# Crystallisation driving force with a hyperbolic excess heat capacity

I want the free energy that drives crystallisation in an undercooled chalcogenide melt when the heat capacity difference between liquid and crystal varies as $1/T$. My system is a model melt of composition Ge$_2$Sb$_2$Te$_5$, held at 700 K during a set pulse. It crystallises without change of composition, and all its thermodynamic parameters are assumed.

## Conventions and result

The symbol $\Delta$ means liquid minus crystal, at equal temperature and pressure, per mole of atoms. The pressure is fixed throughout. With this sign, $\Delta G>0$ means that crystallisation lowers the free energy, and I call $\Delta G$ the driving force.

$T_m$ is the temperature at which the liquid and the crystal that grows from it have equal Gibbs energies. $\Delta H_m$ and $\Delta S_m$ are the enthalpy and entropy differences at $T_m$. Since $\Delta G(T_m)=\Delta H_m-T_m\Delta S_m=0$,

$$\Delta H_m=T_m\,\Delta S_m .$$

The heat capacity law is

$$\Delta C_p(T')=C_{p,l}(T')-C_{p,c}(T')=\frac{K}{T'},\qquad K>0,\qquad T\le T'\le T_m .$$

Here $T$ is the temperature of the pulse and $T'$ runs from there to the melting point. The constant $K$ has the unit of a molar energy. The result to be derived is

$$\boxed{\;\Delta G(T)=\Delta S_m\,(T_m-T)-K\left[\ln\frac{T_m}{T}-1+\frac{T}{T_m}\right]\;}$$

The first term is Turnbull's linear estimate, $\Delta G_{\rm lin}=\Delta S_m(T_m-T)=\Delta H_m(T_m-T)/T_m$. I write $D$ for the second term without its minus sign, so that $\Delta G=\Delta G_{\rm lin}-D$. The claim to be proved along with the formula is $D>0$ for every $T<T_m$ down to which the heat capacity law holds.

## First derivation: enthalpy and entropy integrals

I follow the two state functions from the melting point down to $T$ and combine them at the end.

**Enthalpy.** At constant pressure $d\Delta H/dT'=\Delta C_p$. Integrating from $T$ to $T_m$ gives

$$\Delta H_m-\Delta H(T)=\int_T^{T_m}\frac{K}{T'}\,dT'=K\ln\frac{T_m}{T},$$

and therefore

$$\Delta H(T)=\Delta H_m-K\ln\frac{T_m}{T}.$$

**Entropy.** At constant pressure $d\Delta S/dT'=\Delta C_p/T'$. The same limits give

$$\Delta S_m-\Delta S(T)=\int_T^{T_m}\frac{K}{T'^2}\,dT'=K\left(\frac1T-\frac1{T_m}\right),$$

and therefore

$$\Delta S(T)=\Delta S_m-K\left(\frac1T-\frac1{T_m}\right).$$

Both differences shrink on cooling, because the liquid has the larger heat capacity and gives up more enthalpy and more entropy than the crystal does.

**Combination.** I insert both into $\Delta G=\Delta H-T\Delta S$:

$$\Delta G(T)=\Delta H_m-K\ln\frac{T_m}{T}-T\Delta S_m+K\left(1-\frac{T}{T_m}\right).$$

With $\Delta H_m=T_m\Delta S_m$ the first and third terms merge into $\Delta S_m(T_m-T)$. The two terms in $K$ merge into $-K[\ln(T_m/T)-1+T/T_m]$. This is the boxed formula.

**Sign of the correction.** Let $x=T/T_m$, so that $D=K\varphi(x)$ with

$$\varphi(x)=x-1-\ln x,\qquad \varphi(1)=0,\qquad \varphi'(x)=1-\frac1x .$$

For $0<x<1$ the derivative is negative. Thus $\varphi$ rises from zero as $x$ falls below 1, and $\varphi(x)>0$ there. With $K>0$ this gives $D>0$, so $\Delta G$ lies below the linear estimate at every undercooling that the heat capacity law covers.

**Check by differentiation.** Differentiating the boxed formula once gives

$$-\frac{d\Delta G}{dT}=\Delta S_m-K\left(\frac1T-\frac1{T_m}\right),$$

which is $\Delta S(T)$ as found above. A second differentiation gives $-T\,d^2\Delta G/dT^2=K/T$, which returns the heat capacity law.

## Second derivation: work from reversible engines

Now I ask how much work can be obtained when one mole of liquid at $T$ becomes crystal at $T$, with a single heat bath at the same temperature $T$. I compute the work step by step from Carnot's theorem, without the functions $\Delta H(T)$ and $\Delta S(T)$.

**Why this work is the driving force.** Let $W$ be the net work delivered by the engines and $Q$ the net heat drawn from the bath. The engines run in cycles, so they end unchanged. The expansion work of the material against the fixed pressure is contained in its enthalpy. The first law then reads

$$H_c(T)-H_l(T)=Q-W .$$

If each step is reversible, the entropy of material and bath together is unchanged, which gives $S_c(T)-S_l(T)=Q/T$. Eliminating $Q$,

$$W=\left[H_l-TS_l\right]-\left[H_c-TS_c\right]=\Delta G(T).$$

It remains to find $W$ along one reversible path. I choose a path that passes through the melting point, where liquid and crystal coexist in equilibrium.

**The value of heat at $T'$.** Let a reversible engine work between the material at $T'$ and the bath at $T$. If it takes heat $q$ from the material and rejects $q_0$ to the bath, then reversibility requires $q/T'=q_0/T$. The work obtained is

$$q-q_0=q\left(1-\frac{T}{T'}\right).$$

Run backwards as a heat pump, the same engine delivers $q$ to the material and consumes this amount of work.

**Step 1: warm the liquid from $T$ to $T_m$.** Each temperature step $dT'$ needs the heat $C_{p,l}\,dT'$. The heat pump supplies it, and the work contributed is

$$W_1=-\int_T^{T_m}C_{p,l}(T')\left(1-\frac{T}{T'}\right)dT' .$$

**Step 2: crystallise at $T_m$.** The material releases $\Delta H_m$ at the constant temperature $T_m$. The engine obtains

$$W_2=\Delta H_m\left(1-\frac{T}{T_m}\right)=\Delta S_m\,(T_m-T).$$

This step by itself yields Turnbull's linear estimate.

**Step 3: cool the crystal from $T_m$ to $T$.** Each step releases $C_{p,c}\,dT'$, and the engine obtains

$$W_3=+\int_T^{T_m}C_{p,c}(T')\left(1-\frac{T}{T'}\right)dT' .$$

**Sum.** The two heat capacities enter through their difference:

$$\Delta G(T)=W_1+W_2+W_3=\Delta S_m(T_m-T)-\int_T^{T_m}\Delta C_p(T')\left(1-\frac{T}{T'}\right)dT' .$$

With $\Delta C_p=K/T'$ the integral becomes

$$\int_T^{T_m}\left(\frac{K}{T'}-\frac{KT}{T'^2}\right)dT'
=K\ln\frac{T_m}{T}-KT\left(\frac1T-\frac1{T_m}\right)
=K\left[\ln\frac{T_m}{T}-1+\frac{T}{T_m}\right].$$

This is $D$, and the boxed formula follows again.

**Sign of the correction.** For $T<T'<T_m$ both factors in the integrand, $\Delta C_p$ and $1-T/T'$, are positive. Hence $D>0$ with no study of the logarithm. The correction is the work spent on warming the liquid, less the work recovered from cooling the crystal. The argument uses the sign of $\Delta C_p$ and not its $1/T$ form, so the linear estimate lies above $\Delta G$ for any heat capacity difference that is positive between $T$ and $T_m$.

## What each route assumes

Both routes share these premises:

- The pressure is fixed, and liquid and crystal have the same composition.
- One crystal phase is followed over the whole interval from $T$ to $T_m$. The values of $T_m$ and $\Delta S_m$ belong to that phase, even if another crystal is more stable.
- The liquid is in internal metastable equilibrium at each temperature of the interval, so its heat capacity is a function of temperature and not of thermal history.
- $\Delta C_p=K/T'$ holds over the interval, with $K>0$ for the inequality.
- Both phases are bulk phases. Interface energy and elastic energy are not part of $\Delta G$.

**The first route** also takes $\Delta H$ and $\Delta S$ as differentiable functions of temperature between $T$ and $T_m$. It needs their values at the melting point as integration constants. It needs no bath and no engine, and it gives the enthalpy and entropy differences at $T$ as well as the free energy.

**The second route** takes Carnot's theorem and the existence of reversible engines as its premises. It imagines that crystallisation can be held back while the liquid is warmed, then allowed at $T_m$. It needs the bath temperature to equal the initial and final temperature of the material, since the identity $W=\Delta G(T)$ was derived for that case. It does not require the real pulse to be reversible: $\Delta G(T)$ is fixed by the two end states, and the reversible path serves to evaluate it.

The routes therefore differ in how they reach the free energy. They do not test the heat capacity law, which enters both.

## The model melt at the pulse temperature

I assume a melting temperature $T_m=$ 900 K, an entropy of melting $\Delta S_m=$ 15 J/(mol K) and a constant $K=$ 5000 J/mol. The resulting melting enthalpy is 13.5 kJ/mol, and the heat capacity difference at 700 K is 7.14 J/(mol K). All numbers below belong to this model.

| $T$ (K) | $\Delta G_{\rm lin}$ (J/mol) | $D$ (J/mol) | $\Delta G$ (J/mol) |
|---:|---:|---:|---:|
| 850 | 750.0 | 8.0 | 742.0 |
| 800 | 1500.0 | 33.4 | 1466.6 |
| 750 | 2250.0 | 78.3 | 2171.7 |
| 700 | 3000.0 | 145.5 | 2854.5 |

At 700 K the driving force is 29.6 meV per atom. The linear estimate exceeds it by 5.1 % of its value.

The energy balance of the second route can be read off at this temperature. The enthalpy released on crystallisation is $\Delta H(T)=$ 12243.4 J/mol. The bath receives $T\Delta S(T)=$ 9388.9 J/mol of it as heat, and the remaining 2854.5 J/mol is the work, equal to $\Delta G$ in the last row of the table.

## How the correction grows with undercooling

Let $u=(T_m-T)/T_m$ be the reduced undercooling, with $0<u<1$. Then $T/T_m=1-u$, and the series of the logarithm gives

$$D=K\left[-\ln(1-u)-u\right]=K\left(\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{4}+\dots\right).$$

The correction starts at second order, so the linear estimate has the correct value and the correct slope at $T_m$. Dividing by $\Delta G_{\rm lin}=\Delta H_m u$,

$$\frac{D}{\Delta G_{\rm lin}}=\frac{K}{\Delta H_m}\left(\frac u2+\frac{u^2}{3}+\frac{u^3}{4}+\dots\right).$$

Each term increases with $u$, so the fraction by which the linear estimate must be reduced grows with undercooling. At 700 K the quadratic term of $D$ contributes 123.5 J/mol, and the higher terms add 22.0 J/mol. Stopping at the quadratic term leaves out positive parts of $D$ and gives too large a driving force.

## Where the driving force peaks

The slope of $\Delta G$ vanishes where $\Delta S(T)=0$. If the heat capacity law is continued down to that point, its temperature $T_0$ follows from

$$\frac1{T_0}=\frac1{T_m}+\frac{\Delta S_m}{K},\qquad T_0=\frac{K\,T_m}{K+\Delta H_m}.$$

Since $d^2\Delta G/dT^2=-K/T^2<0$, this is a maximum. There $\Delta G=\Delta H$, and its value is

$$\Delta G(T_0)=\Delta H_m-K\ln\left(1+\frac{\Delta H_m}{K}\right).$$

It is positive because $\ln(1+y)<y$ for $y>0$. For the model melt $T_0=$ 243 K, which is below the pulse temperature. At 700 K the driving force therefore still increases on further cooling.

Turnbull's linear estimate is compared with the boxed formula as a function of temperature, for $T_m=$ 900 K, $\Delta S_m=$ 15 J/(mol K) and $K=$ 5000 J/mol, with the heat capacity law continued below $T_0$. The two curves leave the melting point with the same slope and separate on cooling. The linear estimate keeps rising, while $\Delta G$ passes through its maximum at $T_0$.

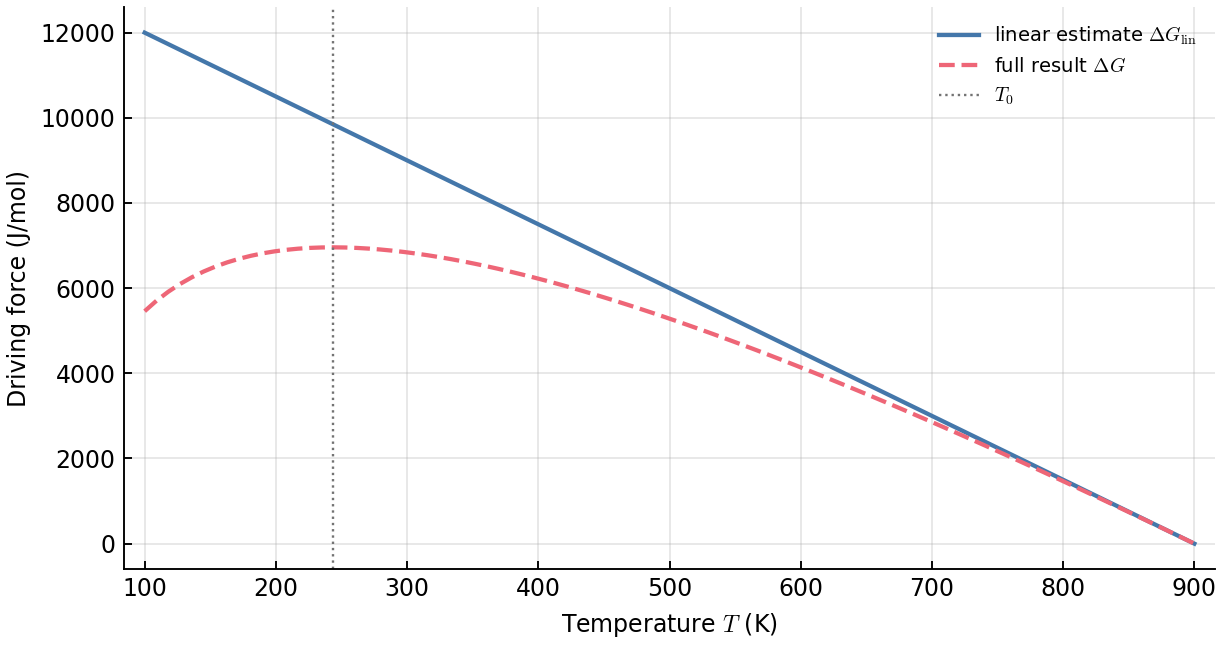

## Consequence for the nucleation barrier

I take a spherical crystal nucleus of radius $r$ with an interface energy $\sigma$ per area that does not depend on $r$. Let $g=\Delta G/V$ be the driving force per volume, with $V$ the volume of crystal per mole of atoms, and neglect elastic energy. The work of formation is

$$w(r)=4\pi r^2\sigma-\frac{4\pi}{3}r^3g .$$

Setting $dw/dr=8\pi r\sigma-4\pi r^2g=0$ gives $r^*=2\sigma/g$, and the barrier is

$$w(r^*)=\frac{16\pi\sigma^3}{3g^2}.$$

For fixed $\sigma$ and $V$ the barrier varies as $1/\Delta G^2$. Replacing the linear estimate by the boxed formula multiplies it by

$$\left(\frac{\Delta G_{\rm lin}}{\Delta G}\right)^2=\left(1-\frac{D}{\Delta G_{\rm lin}}\right)^{-2}.$$

In the model melt at 700 K this factor is 1.10, and the critical radius grows by the factor 1.05. Neither factor depends on the values of $\sigma$ and $V$. The positive excess heat capacity of the liquid thus raises the nucleation barrier above the value that the linear estimate gives.